# The maximum tip speed of a dendrite set by capillarity and ion diffusion

Consider a metal dendrite that grows from a cathodic conductor of a package, through an electrolyte, towards the neighbouring conductor. The radius of its tip enters the growth rate twice. A smaller tip collects a higher diffusion flux for a given drop in concentration. It also stores more surface energy per atom deposited, which uses up part of the driving voltage. We derive both effects, combine them into a tip speed that depends on the radius, and find the maximum of that speed. The maximum then gives a lower bound on the time needed to bridge a gap.

## 1. Conventions and premises

The dendrite grows by the reaction

$$\mathrm{M}^{z+}+z\,e^-\rightarrow \mathrm{M}.$$

Let $E$ be the electrode potential of the dendrite relative to the bulk electrolyte. Let $E_\mathrm{eq}$ be the equilibrium potential of a flat surface of the same metal in that bulk electrolyte. The overpotential is defined as

$$\eta=E_\mathrm{eq}-E,$$

so a positive $\eta$ drives deposition. It belongs to the growing electrode and is a different quantity from the bias between the two conductors. Current density and tip speed are counted as positive for deposition.

| Symbol | Meaning |
|---|---|
| $r$ | tip radius |
| $\rho$ | distance from the centre of the tip sphere |
| $C(\rho)$ | molar concentration of the metal ion |
| $c$, $c_s$ | values of $C$ in the bulk and at the tip surface |
| $D$ | diffusion coefficient of the metal ion |
| $\gamma$ | energy per area of the metal–electrolyte interface |
| $V_m$ | molar volume of the metal |
| $R$, $F$, $T$ | gas constant, Faraday constant, absolute temperature |

The model rests on seven premises.

- **P1. One reaction.** All current at the tip deposits compact, incompressible metal. The temperature is uniform.
- **P2. Spherical tip.** The tip collects ions like an isolated sphere in an unbounded electrolyte at rest, undisturbed by the dendrite stem or by walls. It advances at the speed at which deposition moves the surface of that sphere. The radius $r$ is a parameter of the tip, and the deposited metal lengthens the stem.
- **P3. Supporting electrolyte.** Non-reacting ions are in such excess that the electric potential in the liquid is taken as uniform. The metal ion then moves by diffusion, with constant $D$ and a constant activity coefficient.
- **P4. Quasi-steady diffusion.** The concentration field is the steady field around a stationary sphere.
- **P5. Fast kinetics.** The reaction is in local equilibrium at the tip surface.
- **P6. Constant surface energy.** The value of $\gamma$ is independent of orientation, radius and potential.
- **P7. Small overpotential.** The overpotential satisfies $0<\eta\ll RT/(zF)$.

Sections 2 to 4 use P1 to P6, and Section 5 adds P7.

## 2. Diffusion to the tip

By P3, the outward flux of metal ions follows Fick's law, $J=-D\,dC/d\rho$. By P4, no ions accumulate in any spherical shell, so the total flow $4\pi\rho^2J$ is the same through every sphere around the tip:

$$\frac{d}{d\rho}\left(\rho^2\frac{dC}{d\rho}\right)=0 .$$

Integrating twice gives $C=A+B/\rho$. The condition $C\to c$ far from the tip fixes $A=c$. The condition $C(r)=c_s$ fixes $B=-(c-c_s)\,r$. Hence

$$C(\rho)=c-(c-c_s)\,\frac{r}{\rho}. \tag{1}$$

The concentration deficit falls as $r/\rho$, so the size of the depleted zone scales with the tip radius. The flux into the surface is

$$j=D\left.\frac{dC}{d\rho}\right|_{\rho=r}=\frac{D\,(c-c_s)}{r}. \tag{2}$$

In a time $dt$, a surface element of area $dA$ receives $j\,dA\,dt$ moles of metal. By P1 this metal occupies a volume $V_m\,j\,dA\,dt$, so the surface moves by $V_m\,j\,dt$. Each mole also carries a charge $zF$. The tip speed $v$ and the current density $i$ are therefore

$$v=V_m\,j=\frac{D V_m\,(c-c_s)}{r},\qquad i=zFj=\frac{zF\,v}{V_m}. \tag{3}$$

At fixed $c_s$, Eq. (3) would give a speed that grows without limit as $r$ shrinks. The next two sections find how $c_s$ itself depends on $r$.

## 3. The cost of curvature

Add $dn$ moles of metal to a sphere of radius $r$. Its volume grows by

$$4\pi r^2\,dr=V_m\,dn,$$

and its area grows by

$$dA=8\pi r\,dr=\frac{2V_m}{r}\,dn .$$

By P6, the new area costs a Gibbs energy $\gamma\,dA$. This cost adds to the bulk term $\mu_M\,dn$, where $\mu_M$ is the chemical potential of the metal under a flat surface. Dividing the sum by $dn$ gives the chemical potential of the metal in the tip:

$$\mu_M(r)=\mu_M+\frac{2\gamma V_m}{r}. \tag{4}$$

This is the Gibbs–Thomson relation for a sphere. Depositing a mole on a tip takes more work than depositing it on a flat surface, and the excess varies as $1/r$.

## 4. The overpotential balance

Let $\phi$ be the potential of the liquid. The electrochemical potential of a metal ion next to the surface is

$$\tilde\mu_i=\mu_i^\circ+RT\ln\frac{c_s}{c^\circ}+zF\phi ,$$

where $c^\circ$ is a reference concentration and the constant activity coefficient of P3 is absorbed in $\mu_i^\circ$. We define the potential $\phi_m$ of the metal by writing the electrochemical potential of its electrons as $-F\phi_m$, and we set $E=\phi_m-\phi$. Another choice of reference would add a constant to both $E$ and $E_\mathrm{eq}$ and leave $\eta$ unchanged.

By P5, one mole of ions plus $z$ moles of electrons has the same Gibbs energy as one mole of metal in the tip. With Eq. (4), this reads

$$\mu_i^\circ+RT\ln\frac{c_s}{c^\circ}-zFE=\mu_M+\frac{2\gamma V_m}{r}. \tag{5}$$

A flat surface in equilibrium with the bulk liquid has $c_s=c$, $1/r=0$ and $E=E_\mathrm{eq}$:

$$\mu_i^\circ+RT\ln\frac{c}{c^\circ}-zFE_\mathrm{eq}=\mu_M. \tag{6}$$

Subtracting Eq. (6) from Eq. (5) removes $\mu_i^\circ$, $\mu_M$ and $c^\circ$. Solving for $\eta$ gives

$$\eta=\frac{RT}{zF}\ln\frac{c}{c_s}+\frac{2\gamma V_m}{zF\,r}. \tag{7}$$

The first term is the diffusion overpotential, which maintains the concentration drop. The second is the capillary overpotential, which pays for the new surface. Their sum is fixed, so whatever a sharper tip spends on capillarity is lost to diffusion.

Define a dimensionless overpotential $\Delta$ and a capillary length $\ell$:

$$\Delta=\frac{zF\eta}{RT},\qquad \ell=\frac{2\gamma V_m}{RT}. \tag{8}$$

Equation (7) becomes $\Delta=\ln(c/c_s)+\ell/r$. Its solution for the surface concentration is

$$c_s=c\,e^{-u},\qquad u=\Delta-\frac{\ell}{r}. \tag{9}$$

Inserting this in Eq. (3) gives the speed of a tip of any radius:

$$v(r)=\frac{DcV_m}{r}\left[1-\exp\left(\frac{\ell}{r}-\Delta\right)\right]. \tag{10}$$

The bracket vanishes at the critical radius

$$r_c=\frac{\ell}{\Delta}=\frac{2\gamma V_m}{zF\eta}. \tag{11}$$

A tip with $r<r_c$ has $c_s>c$ and dissolves. A tip with $r>r_c$ grows, but its speed tends to zero as $r\to\infty$, because the bracket stays below 1 while the prefactor falls as $1/r$. The speed therefore has a maximum at a finite radius above $r_c$.

## 5. The fastest tip at small overpotential

For a growing tip, $0<u<\Delta$. Premise P7 states that $\Delta\ll1$, so $u\ll1$ for every growing tip, and we replace $1-e^{-u}$ by $u$. Equation (10) becomes

$$v_\mathrm{lin}(r)=DcV_m\left(\frac{\Delta}{r}-\frac{\ell}{r^2}\right). \tag{12}$$

The first term is the gain from spherical diffusion and the second is the loss to capillarity. The derivative is

$$\frac{dv_\mathrm{lin}}{dr}=\frac{DcV_m}{r^3}\,\bigl(2\ell-\Delta\,r\bigr).$$

It is positive below $r=2\ell/\Delta$ and negative above, so this radius gives the global maximum. With Eq. (8), the radius of the fastest tip is

$$\boxed{\,r^*=\frac{2\ell}{\Delta}=\frac{4\gamma V_m}{zF\eta}=2r_c\,} \tag{13}$$

Substituting $r^*$ in Eq. (12) gives

$$v_\mathrm{lin}(r^*)=DcV_m\left(\frac{\Delta^2}{2\ell}-\frac{\Delta^2}{4\ell}\right)=\frac{DcV_m\,\Delta^2}{4\ell}.$$

Since $\Delta^2=(zF\eta)^2/(RT)^2$ and $V_m/\ell=RT/(2\gamma)$, the maximum speed is

$$\boxed{\,v_\mathrm{max}=\frac{Dc\,(zF\eta)^2}{8\gamma RT}\,} \tag{14}$$

Equations (13) and (14) hold under P1 to P7. They have four consequences.

**The overpotential splits equally.** Putting $r^*$ into the last term of Eq. (7) gives a capillary overpotential of $\eta/2$. The other half drives diffusion, and to first order in $\Delta$ the surface depletion is $(c-c_s)/c=\Delta/2$.

**The speed is quadratic in the overpotential.** Doubling $\eta$ doubles the concentration drop and halves the radius over which the drop occurs. The flux in Eq. (2) rises by a factor of four.

**The molar volume cancels.** A larger $V_m$ gives more advance per mole deposited, but it enlarges $r^*$ in the same proportion and so lowers the flux.

**The maximum is broad.** Dividing Eq. (12) by Eq. (14) and completing the square gives

$$\frac{v_\mathrm{lin}}{v_\mathrm{max}}=2\,\frac{r^*}{r}-\left(\frac{r^*}{r}\right)^2=1-\left(1-\frac{r^*}{r}\right)^2. \tag{15}$$

Every tip with a radius between $2r^*/3$ and $2r^*$ thus has $v_\mathrm{lin}\ge 3v_\mathrm{max}/4$.

## 6. The error of the linearisation

To find the effect of P7, return to Eq. (10) and set $x=\ell/r$:

$$v=\frac{DcV_m}{\ell}\,f(x),\qquad f(x)=x\left(1-e^{x-\Delta}\right).$$

The derivatives of $f$ are

$$f'(x)=1-(1+x)\,e^{x-\Delta},\qquad f''(x)=-(2+x)\,e^{x-\Delta}.$$

Because $f(0)=f(\Delta)=0$ and $f''<0$, there is a single maximum, at a point $x_m$ between 0 and $\Delta$. Setting $f'=0$ and taking the logarithm gives

$$x_m+\ln(1+x_m)=\Delta. \tag{16}$$

Adding 1 and exponentiating turns this into $(1+x_m)\,e^{1+x_m}=e^{1+\Delta}$. The principal branch $W$ of the Lambert function, defined by $W(y)\,e^{W(y)}=y$, solves this equation. At the maximum $e^{x_m-\Delta}=1/(1+x_m)$, which simplifies $f$. The radius $r_m$ and speed $v_m$ of the fastest tip without P7 follow:

$$x_m=W\!\left(e^{1+\Delta}\right)-1,\qquad r_m=\frac{\ell}{x_m},\qquad v_m=\frac{DcV_m}{\ell}\,\frac{x_m^2}{1+x_m}. \tag{17}$$

For small $\Delta$, Eq. (16) reads $2x_m-x_m^2/2+\dots=\Delta$. Matching powers of $\Delta$ gives $x_m=\Delta/2+\Delta^2/16+\dots$, and hence

$$r_m=r^*\left[1-\frac{\Delta}{8}+O(\Delta^2)\right],\qquad v_m=v_\mathrm{max}\left[1-\frac{\Delta}{4}+O(\Delta^2)\right].$$

The speed can also be bounded for any positive $\Delta$. For $u\ge0$, Taylor's theorem gives $u-u^2/2\le1-e^{-u}\le u$. The upper inequality shows that $v(r)\le v_\mathrm{lin}(r)\le v_\mathrm{max}$ for every growing tip. The lower inequality, applied at $r=r^*$ where $u=\Delta/2$, shows that $v(r^*)\ge v_\mathrm{max}(1-\Delta/4)$. Since $v_m\ge v(r^*)$,

$$v_\mathrm{max}\left(1-\frac{\Delta}{4}\right)\le v_m\le v_\mathrm{max}. \tag{18}$$

Equation (14) is therefore an upper bound on the tip speed under P1 to P6, whatever the size of $\Delta$.

## 7. Conditions on the transport and the kinetics

Each of P3, P4 and P5 can be tied to a small parameter by relaxing that premise while keeping the others.

### Supporting electrolyte

Let the supporting electrolyte be a fully dissociated acid with monovalent ions and bulk concentration $c_a$, and let the metal salt share its anion. Take the solution as ideal and locally neutral. Write $\psi=F(\phi-\phi_\infty)/(RT)$, where $\phi_\infty$ is the potential of the bulk liquid. The acid ions do not react, so their steady fluxes vanish and they follow Boltzmann distributions:

$$C_+=c_a\,e^{-\psi},\qquad C_-=(c_a+zc)\,e^{\psi}.$$

Neutrality requires $zC+C_+-C_-=0$. Differentiating with respect to $\rho$, denoted here by a prime, gives

$$\psi'=\frac{z\,C'}{C_++C_-}.$$

The product $C_+C_-$ is at least $c_a^2$, so the inequality of arithmetic and geometric means gives $C_++C_-\ge2c_a$.

The Nernst–Planck flux of the metal ion is $-D\,(C'+zC\psi')$. Around a growing tip $C\le c$, so the ratio of the migration term to the diffusion term obeys

$$\frac{zC\psi'}{C'}=\frac{z^2C}{C_++C_-}\le\varepsilon,\qquad \varepsilon=\frac{z^2c}{2c_a}. \tag{19}$$

The potential drop in the liquid also adds a term $z|\psi(r)|$ to the balance for $\Delta$. Integrating $\psi'$ from the surface to the bulk gives $z|\psi(r)|\le\varepsilon\,(c-c_s)/c\le\varepsilon\ln(c/c_s)$. Both corrections are thus at most a fraction $\varepsilon$ of the diffusion term, and the condition for P3 is $\varepsilon\ll1$.

### Quasi-steady diffusion

Let the surface concentration of a sphere of fixed radius step from $c$ to $c_s$ at time $t=0$. The field

$$C(\rho,t)=c-(c-c_s)\,\frac{r}{\rho}\,\operatorname{erfc}\frac{\rho-r}{2\sqrt{Dt}}$$

satisfies the time-dependent diffusion equation, the initial condition and both boundary conditions. Its gradient at the surface gives

$$j(t)=\frac{D\,(c-c_s)}{r}\left(1+\frac{r}{\sqrt{\pi Dt}}\right).$$

The tip needs a time $r/v$ to advance by one radius. After that time the transient term in the bracket has fallen to $\sqrt{\mathrm{Pe}/\pi}$, where the Péclet number follows from Eq. (3):

$$\mathrm{Pe}=\frac{vr}{D}=V_m\,(c-c_s)<V_m\,c. \tag{20}$$

The condition for P4 is $\sqrt{\mathrm{Pe}/\pi}\ll1$. For the fastest tip of Section 5, $\mathrm{Pe}=V_m\,c\,\Delta/2$.

### Fast kinetics

Replace P5 by a linear rate law in which charge transfer takes an overpotential $(RT/zF)\,i/i_0$, with a constant exchange current density $i_0$. To first order in the depletion, the balance becomes

$$\Delta=\frac{c-c_s}{c}+\frac{\ell}{r}+\frac{i}{i_0}.$$

By Eq. (3), the first term equals $vr/(DcV_m)$. The last equals $v\lambda/(DcV_m)$, with the kinetic length $\lambda=zFDc/i_0$. Solving for the speed gives

$$v=DcV_m\,\Delta\,\frac{r-r_c}{r\,(r+\lambda)}.$$

Its derivative vanishes where $r(r+\lambda)=(r-r_c)(2r+\lambda)$. The positive root is $r_k=r_c+\sqrt{r_c^2+r_c\lambda}$, and the same condition reduces the speed there to $v_k=DcV_m\Delta/(2r_k+\lambda)$. Since $2r_k+\lambda=r_c\,(1+\sqrt{1+\lambda/r_c})^2$ and $v_\mathrm{max}=DcV_m\Delta/(4r_c)$,

$$\frac{v_k}{v_\mathrm{max}}=\frac{4}{\left(1+\sqrt{1+\lambda/r_c}\right)^2}. \tag{21}$$

A finite reaction rate lowers the maximum speed. Equations (13) and (14) are recovered for $\lambda\ll r_c$, so the condition for P5 is $i_0\gg zFDc/r_c$.

## 8. A lower bound on the bridging time

Let the tip cross a gap of width $L$, with P1 to P6 holding along the whole path and with $c$, $\eta$ and $T$ constant. The premises leave the radius free, and it may change along the way. At every moment, however, $v\le v_\mathrm{max}$ by Eq. (18). The bridging time $t_b$ therefore satisfies

$$L=\int_0^{t_b}v\,dt\le v_\mathrm{max}\,t_b ,$$

which gives

$$t_b\ge t_\mathrm{min}=\frac{L}{v_\mathrm{max}}=\frac{8\gamma RT\,L}{Dc\,(zF\eta)^2}. \tag{22}$$

Any waiting time before growth starts adds to $t_b$ and preserves the inequality. Doubling the gap or halving the ion concentration doubles the bound, and halving the overpotential quadruples it. Within the model, a sufficient condition for the gap to stay open during a required life $t_\mathrm{req}$ is $t_\mathrm{min}>t_\mathrm{req}$, or

$$c<c_\mathrm{lim}=\frac{8\gamma RT\,L}{D\,(zF\eta)^2\,t_\mathrm{req}}. \tag{23}$$

## 9. Numerical illustration: a tin dendrite in acidic flux residue

A tin dendrite grows in a wet, acidic flux residue that contains Sn²⁺ ($z=2$) at 0.01 mM, where 1 mM is 1 mol/m³. The overpotential is 2 mV, the temperature is 300 K, and the gap is 50 µm wide. The residue is treated as the unbounded liquid of P2.

The following round values are assumed parameters of a model system. The results that rest on them are the model's and are not measured properties of tin or of a flux.

| Assumed parameter | Value |
|---|---|
| Diffusion coefficient $D$ | 10⁻⁹ m²/s |
| Interface energy $\gamma$ | 0.5 J/m² |
| Molar volume $V_m$ | 16 cm³/mol |
| Acid concentration $c_a$ | 10 mM |
| Exchange current density $i_0$ | 1000 A/m² |

**Scales.** The voltage $RT/(zF)$ is 12.9 mV, so $\Delta$ is 0.155. The capillary length $\ell$ is 6.41 nm. By Eq. (11), tips with a radius below 41.5 nm dissolve.

**Fastest tip.** Equation (13) gives a radius $r^*$ of **82.9 nm**. Equation (14) gives a speed $v_\mathrm{max}$ of **0.149 nm/s**. By Eq. (3), the current density at this tip is 1.80 A/m². Capillarity and diffusion each take 1.0 mV of the overpotential.

The tip radius $r$ is varied in the plot, which shows the speed from Eq. (10) and its linearised form, Eq. (12), at fixed $\eta$ = 2 mV, $c$ = 0.01 mM and $T$ = 300 K. Both speeds change sign at $r_c$, rise steeply to a maximum at or just below $r^*$, and fall slowly for blunter tips, which collect a smaller diffusion flux. For every growing tip the linearised curve lies slightly above the full one, with a peak of 0.149 nm/s against 0.144 nm/s.

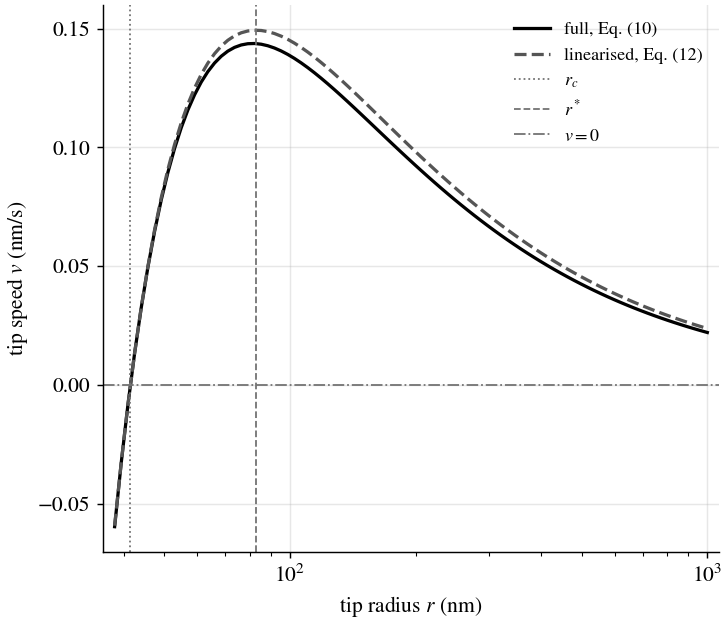

The table compares the linearised speed with the speed before linearisation at four radii.

| $r/r^*$ | $r$ (nm) | Eq. (12) (nm/s) | Eq. (10) (nm/s) |
|---|---|---|---|
| 2/3 | 55.3 | 0.112 | 0.110 |
| 1 | 82.9 | 0.149 | 0.144 |
| 2 | 166 | 0.112 | 0.106 |
| 4 | 332 | 0.0653 | 0.0611 |

**Small parameters.** Sections 6 and 7 give the following figures for the model.

- For P7, Eq. (17) puts the fastest tip at a radius of 81.4 nm and a speed of 0.144 nm/s. This speed is 3.7 % below $v_\mathrm{max}$, within the 3.9 % allowed by Eq. (18).
- For P3, Eq. (19) limits migration to 0.20 % of the diffusion flux.
- For P4, the Péclet number of the fastest tip is 1.2 × 10⁻⁸. The transient term after an advance of one radius is 6.3 × 10⁻⁵ of the steady flux.
- For P5, the kinetic length $\lambda$ is 1.93 nm, and $\lambda/r_c$ is 0.047. By Eq. (21), the finite reaction rate lowers the maximum speed by 2.3 %.

Each of these four corrections is below 5 %.

**Bridging time.** By Eq. (22), the model dendrite needs at least 3.35 × 10⁵ s, or **93.0 hours**, to cross the 50 µm gap. This bound is shorter than a required life of 1000 hours, so it does not guarantee that life. At the same overpotential, Eq. (23) guarantees it within the model when the Sn²⁺ concentration stays below 9.3 × 10⁻⁴ mM.